# Weaire–Alben theorem for tetrahedral networks

## Statement

**Premises.** A network has $N$ atoms of equal mass $M$. It is closed, or it is a cell with periodic boundary conditions.

1. Each atom has four bonds. The unit vector from atom $i$ along its bond to atom $j$ is $\mathbf r_{ij}$, and $\mathbf r_{ji}=-\mathbf r_{ij}$.
2. The angles are perfectly tetrahedral: two different bonds at the same atom have unit vectors with scalar product $-1/3$.
3. Each bond is a central harmonic spring of force constant $\alpha$, at its rest length in equilibrium. No other forces act.

The adjacency matrix $C$ is the $N\times N$ matrix whose element $C_{ij}$ is the number of bonds between atoms $i$ and $j$. Its eigenvalues are $e_1,\dots,e_N$.

**Theorem.** The $3N$ squared angular frequencies of the harmonic vibrations are, with multiplicity,

- $\omega^2=0$, $N$ times;
- $\omega^2=\omega_0^2=\dfrac{8\alpha}{3M}$, $N$ times;
- $\omega^2=\dfrac{\alpha}{3M}\,(4-e_n)$, once for each $n=1,\dots,N$.

The first two groups are the same for every network that meets the premises. The connectivity enters through the third group, the band.

**Density of states.** Let $\rho(e)$ be the density of adjacency eigenvalues per atom, normalised to one. The density of vibrational states per atom on $0\le\omega\le\omega_0$ is

$$
g(\omega)=\delta(\omega)+\delta(\omega-\omega_0)+\frac{6M\omega}{\alpha}\,\rho\!\left(4-\frac{3M\omega^2}{\alpha}\right),
$$

where each delta function at an end of the interval is counted with its full weight. The total weight is three states per atom.

## Proof

### Step 1: energy in terms of bond shortenings

Let $\mathbf u_i$ be the displacement of atom $i$. To first order in the displacements, the bond $b$ between $i$ and $j$ becomes shorter by

$$
s_b=\mathbf r_{ij}\cdot(\mathbf u_i-\mathbf u_j)=\mathbf r_{ij}\cdot\mathbf u_i+\mathbf r_{ji}\cdot\mathbf u_j .
$$

The second form treats both ends alike. Because the spring is at its rest length, its energy is quadratic in the change of length, so the first-order change suffices for the harmonic energy:

$$
V=\frac{\alpha}{2}\sum_b s_b^2 .
$$

There are $4N$ bond ends and hence $2N$ bonds. Collect the displacements in a vector $u$ with $3N$ components and the shortenings in a vector $s$ with $2N$ components. Then $s=Au$, where $A$ is a $2N\times3N$ matrix. The row of $A$ for bond $b$ contains $\mathbf r_{ij}^{T}$ in the columns of atom $i$, $\mathbf r_{ji}^{T}$ in the columns of atom $j$, and zeros elsewhere.

The two ends of a bond are different atoms. If they were the same atom, that atom would have two bond vectors $\mathbf r$ and $-\mathbf r$, with scalar product $-1$ instead of $-1/3$. Consequently $C_{ii}=0$.

The energy is $V=\tfrac{\alpha}{2}u^TA^TAu$, and the equation of motion $M\ddot u=-\alpha A^TAu$ gives for a vibration of angular frequency $\omega$

$$
\omega^2u=Du,\qquad D=\frac{\alpha}{M}A^TA .
$$

### Step 2: a lemma on products of matrices

**Lemma.** Let $X$ be a real $p\times q$ matrix with $q\ge p$. The eigenvalues of $X^TX$ are those of $XX^T$, with multiplicity, together with $q-p$ additional zeros.

*Proof.* Let $XX^Tv=\lambda v$ with $\lambda\ne0$ and $v\neq0$. Then $X^TX(X^Tv)=\lambda X^Tv$. The vector $X^Tv$ is not zero, since $X(X^Tv)=\lambda v\ne0$. Thus $X^T$ maps the eigenspace of $XX^T$ for $\lambda$ one-to-one into the eigenspace of $X^TX$ for $\lambda$. In the same way $X$ maps the second eigenspace one-to-one into the first. The two spaces have equal dimension, so the nonzero eigenvalues agree with multiplicity. Both matrices are symmetric and have $p$ and $q$ eigenvalues in total, so $X^TX$ has $q-p$ more zeros than $XX^T$. $\square$

With $X=A$, $p=2N$ and $q=3N$, the spectrum of $D$ consists of $N$ zeros and the $2N$ eigenvalues of $(\alpha/M)AA^T$. This is the first group of the theorem. The remaining task is a problem for bonds instead of atoms.

### Step 3: the bond matrix depends on connectivity alone

The element of $AA^T$ for bonds $b$ and $b'$ is the scalar product of two rows of $A$. Each atom that the bonds share contributes the scalar product of their unit vectors at that atom.

- For $b=b'$ there are two shared atoms, each contributing $1$, so the element is $2$.
- For $b\neq b'$ each shared atom contributes $-1/3$.

Now introduce the incidence matrix $B$, of size $N\times2N$, with $B_{ib}=1$ if bond $b$ ends at atom $i$ and $B_{ib}=0$ otherwise. The element $(B^TB)_{bb'}$ is the number of atoms that $b$ and $b'$ share, and it equals $2$ for $b=b'$. For $b\ne b'$ this gives $(AA^T)_{bb'}=-\tfrac13(B^TB)_{bb'}$. On the diagonal, $2=\tfrac83-\tfrac13\cdot2$. Both cases are contained in

$$
AA^T=\frac83\,\mathbf 1-\frac13\,B^TB .
$$

All directions have dropped out. The formula also covers two bonds that join the same pair of atoms, as can happen in a small periodic cell: they share two atoms, and the element is $-2/3$ on both sides.

### Step 4: from bonds back to atoms

Apply the lemma with $X=B$, $p=N$ and $q=2N$. The eigenvalues of $B^TB$ are those of $BB^T$ and $N$ additional zeros. The diagonal element $(BB^T)_{ii}$ is the number of bonds at atom $i$, which is four. For $i\neq j$, $(BB^T)_{ij}$ is the number of bonds that end at both atoms, which is $C_{ij}$. Hence

$$
BB^T=4\,\mathbf 1+C ,
$$

with eigenvalues $4+e_n$. Insertion into the result of Step 3 gives the $2N$ eigenvalues of $(\alpha/M)AA^T$:

- each of the $N$ additional zeros of $B^TB$ yields $\omega^2=8\alpha/(3M)$;
- each eigenvalue $4+e_n$ yields

$$
\omega^2=\frac{\alpha}{M}\left(\frac83-\frac{4+e_n}{3}\right)=\frac{\alpha}{3M}(4-e_n).
$$

These are the second and third groups, and the theorem is proved. $\square$

### Step 5: density of states

In the band, $e=4-3M\omega^2/\alpha$, so $|de/d\omega|=6M\omega/\alpha$. Conservation of the number of states, $g_{\text{band}}(\omega)\,d\omega=\rho(e)\,|de|$, gives the third term of $g(\omega)$. The two groups of $N$ states give the delta functions. The interval $0\le\omega\le\omega_0$ contains the whole band because of the bounds $-4\le e_n\le4$, which are proved next.

## Consequences

### Limits of the band and exact multiplicities

For any real vector $x$ with one component per atom, a sum over the bonds $b=(i,j)$ gives

$$
\sum_b(x_i-x_j)^2=x^T(4\,\mathbf 1-C)x,\qquad
\sum_b(x_i+x_j)^2=x^T(4\,\mathbf 1+C)x .
$$

Both sums are nonnegative, so $-4\le e_n\le4$ and $0\le\omega^2\le\omega_0^2$.

The first sum vanishes if and only if $x$ is constant on each connected part of the network. The eigenvalue $e=4$ therefore occurs once per connected part. A connected network has $N+1$ modes at $\omega=0$: the $N$ modes of the first group and the lower edge of the band.

The second sum vanishes if and only if $x$ changes sign along every bond. A nonzero $x$ of this kind exists in a connected network if and only if the atoms can be divided into two classes with bonds between different classes only. Such a network is called bipartite. It has $N+1$ modes at $\omega_0$, and a connected network that is not bipartite has $N$.

In a bipartite network, reversing the sign of $x$ on one class turns an eigenvector for $e$ into one for $-e$. The band is then symmetric in $\omega^2$ about $4\alpha/(3M)$.

### Form of the modes

A mode at $\omega=0$ satisfies $u^TA^TAu=0$, so $Au=0$: every bond keeps its length to first order.

For a band mode, let $Cx=ex$ and set $u=A^TB^Tx$. The component of $B^Tx$ on the bond $(i,j)$ is $x_i+x_j$, and therefore

$$
\mathbf u_i=\sum_{j}\mathbf r_{ij}(x_i+x_j)=\sum_j\mathbf r_{ij}\,x_j ,
$$

where the sum runs over the four bonds of atom $i$. The term with $x_i$ drops out because the four unit vectors add to zero: the square of their sum is $4+12\cdot(-\tfrac13)=0$. Steps 3 and 4 give

$$
A^TA\,u=A^T\left(\frac83\,\mathbf 1-\frac13B^TB\right)B^Tx=A^TB^T\left(\frac83-\frac{4+e}{3}\right)x=\frac{4-e}{3}\,u .
$$

The squared norm follows from the same two identities:

$$
u^Tu=x^TB\,AA^T\,B^Tx=\frac{(4+e)(4-e)}{3}\,x^Tx=\frac{16-e^2}{3}\,x^Tx .
$$

For $|e|<4$ the vector $u$ is therefore nonzero, and the formula turns each adjacency eigenvector into a vibration. At $e=\pm4$ it gives $u=0$. The corresponding states at the band edges then lie in the null space of $A$ for $e=4$, and in the eigenspace of $D$ for $\omega_0^2$ for $e=-4$, as the counting above requires.

### Moments of the band

Since $C_{ii}=0$, the trace of $C$ vanishes, and the mean of $\omega^2$ over the band is $4\alpha/(3M)=\omega_0^2/2$. The two other groups have values $0$ and $\omega_0^2$ with equal weight, so the mean over all $3N$ modes is also $\omega_0^2/2$.

If no two bonds join the same pair of atoms, the trace of $C^2$ is $\sum_{ij}C_{ij}^2=4N$. The mean of $e^2$ is then $4$, and the root-mean-square deviation of $\omega^2$ from its mean within the band is $2\alpha/(3M)$. Both moments are independent of how the atoms are connected beyond the stated conditions.

### The diamond structure

Let $a$ be the cubic lattice constant. Each atom of sublattice 1 has neighbours on sublattice 2 at

$$
\mathbf d_0=\tfrac a4(1,1,1),\quad \mathbf d_1=\tfrac a4(1,-1,-1),\quad \mathbf d_2=\tfrac a4(-1,1,-1),\quad \mathbf d_3=\tfrac a4(-1,-1,1).
$$

The directions have scalar products $-1/3$, so the premises hold. In a periodic crystal the eigenvectors of $C$ can be taken as Bloch waves $x_i=c_\sigma e^{i\mathbf k\cdot\mathbf R_i}$, with atom position $\mathbf R_i$ and sublattice amplitudes $c_1$ and $c_2$. With $f(\mathbf k)=\sum_l e^{i\mathbf k\cdot\mathbf d_l}$ they obey

$$
e\,c_1=f\,c_2,\qquad e\,c_2=f^*c_1 ,
$$

so $e=\pm|f|$. In the product $ff^*$ the four equal pairs give $4$. The unequal pairs combine into cosines of the differences $\mathbf d_l-\mathbf d_m$, with the result

$$
|f|^2=4+4\left(\cos\frac{k_xa}{2}\cos\frac{k_ya}{2}+\cos\frac{k_ya}{2}\cos\frac{k_za}{2}+\cos\frac{k_za}{2}\cos\frac{k_xa}{2}\right).
$$

Of the six branches, two lie at $\omega=0$, two at $\omega_0$, and two follow $\omega^2=(\alpha/3M)(4\pm|f|)$. At $\mathbf k=0$, where $|f|=4$, three modes have $\omega=0$ and three have $\omega_0$. The frequency $\omega_0$ is thus the zone-centre optical frequency of the model.

The plot below shows the six branches, in units of $\omega_0$, from the zone centre Γ to the zone-boundary points L, $\mathbf k=(\pi/a)(1,1,1)$, on the left and X, $\mathbf k=(2\pi/a)(1,0,0)$, on the right. The two band branches start at $0$ and $\omega_0$ at Γ; they meet at X, where $f=0$, and stay apart at L, where $|f|=2$. The other four branches are flat, two at each limit of the band.

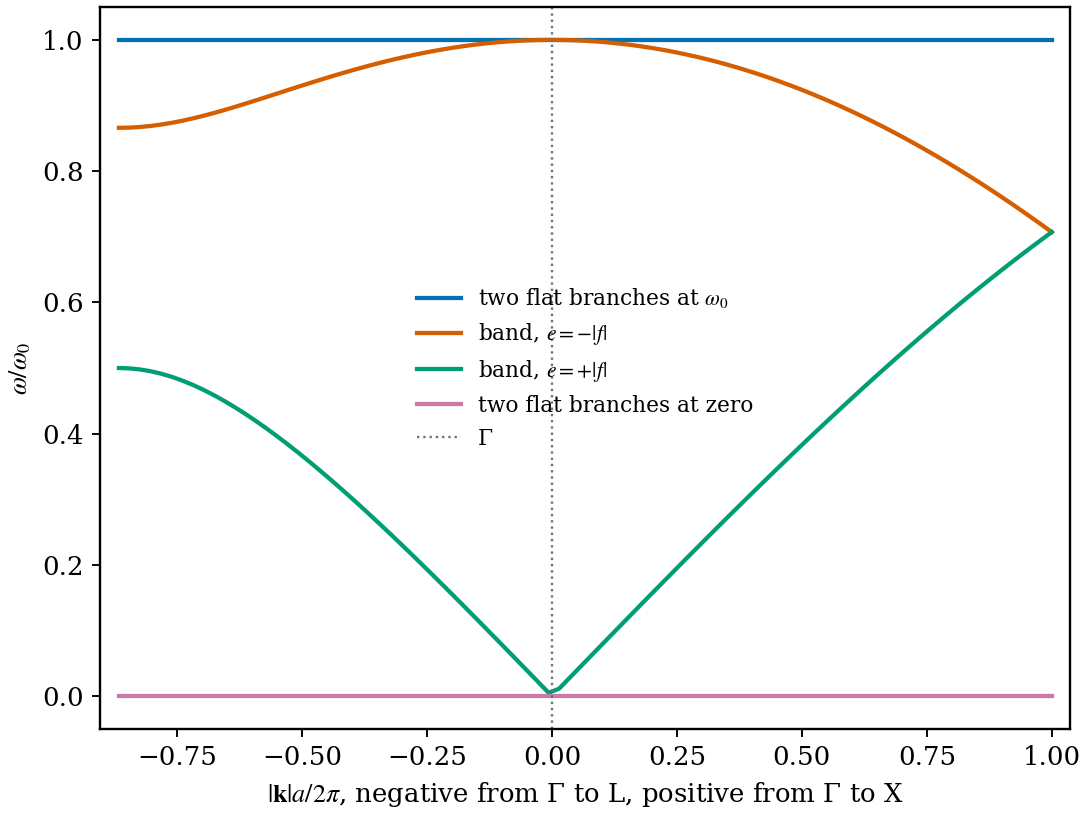

## Numerical illustration: germanium

The model crystal has the diamond structure and the atomic mass $M=72.63$ amu. One measured frequency fixes its spring constant. The compiled TO wavenumber of Ge, labelled LTO, is $300.9\ \mathrm{cm^{-1}}$ (300 K, Ioffe Institute), and it is assigned to $\omega_0$. Wavenumbers are defined by $\tilde\nu=\omega/(2\pi c)$, with the speed of light $c$. Solving $\omega_0^2=8\alpha/(3M)$ for the spring constant gives

$$
\alpha=\frac{3M}{8}\,(2\pi c\,\tilde\nu_0)^2=145\ \mathrm{N/m}.
$$

Take a periodic cell of $2\times2\times2$ primitive cells, which has $N=16$ atoms and 48 modes. The vectors $\mathbf d_l-\mathbf d_0$ for $l=1,2,3$ are primitive lattice vectors. A Bloch wave that fits the cell acquires a sign $\sigma_l=\pm1$ along each of them. Apart from a phase factor, $f=1+\sigma_1+\sigma_2+\sigma_3$. The eight choices of signs give $f=4$ once, $f=2$ three times, $f=0$ three times and $f=-2$ once. From $e=\pm|f|$ the adjacency eigenvalues are $\pm4$ once each, $\pm2$ four times each, and $0$ six times.

The theorem adds 16 modes at $\omega=0$ and 16 at $\omega_0$. The full spectrum of the cell is:

| Origin | $M\omega^2/\alpha$ | Number of modes | $\tilde\nu$ (cm$^{-1}$) |
|---|---|---|---|
| first group and $e=4$ | $0$ | 17 | 0 |
| $e=2$ | $2/3$ | 4 | 150 |
| $e=0$ | $4/3$ | 6 | 213 |
| $e=-2$ | $2$ | 4 | 261 |
| second group and $e=-4$ | $8/3$ | 17 | 301 |

The wavenumber for $e=0$, 213 cm$^{-1}$, is also the root-mean-square wavenumber of all modes of the model, because the mean of $\omega^2$ is $\omega_0^2/2$.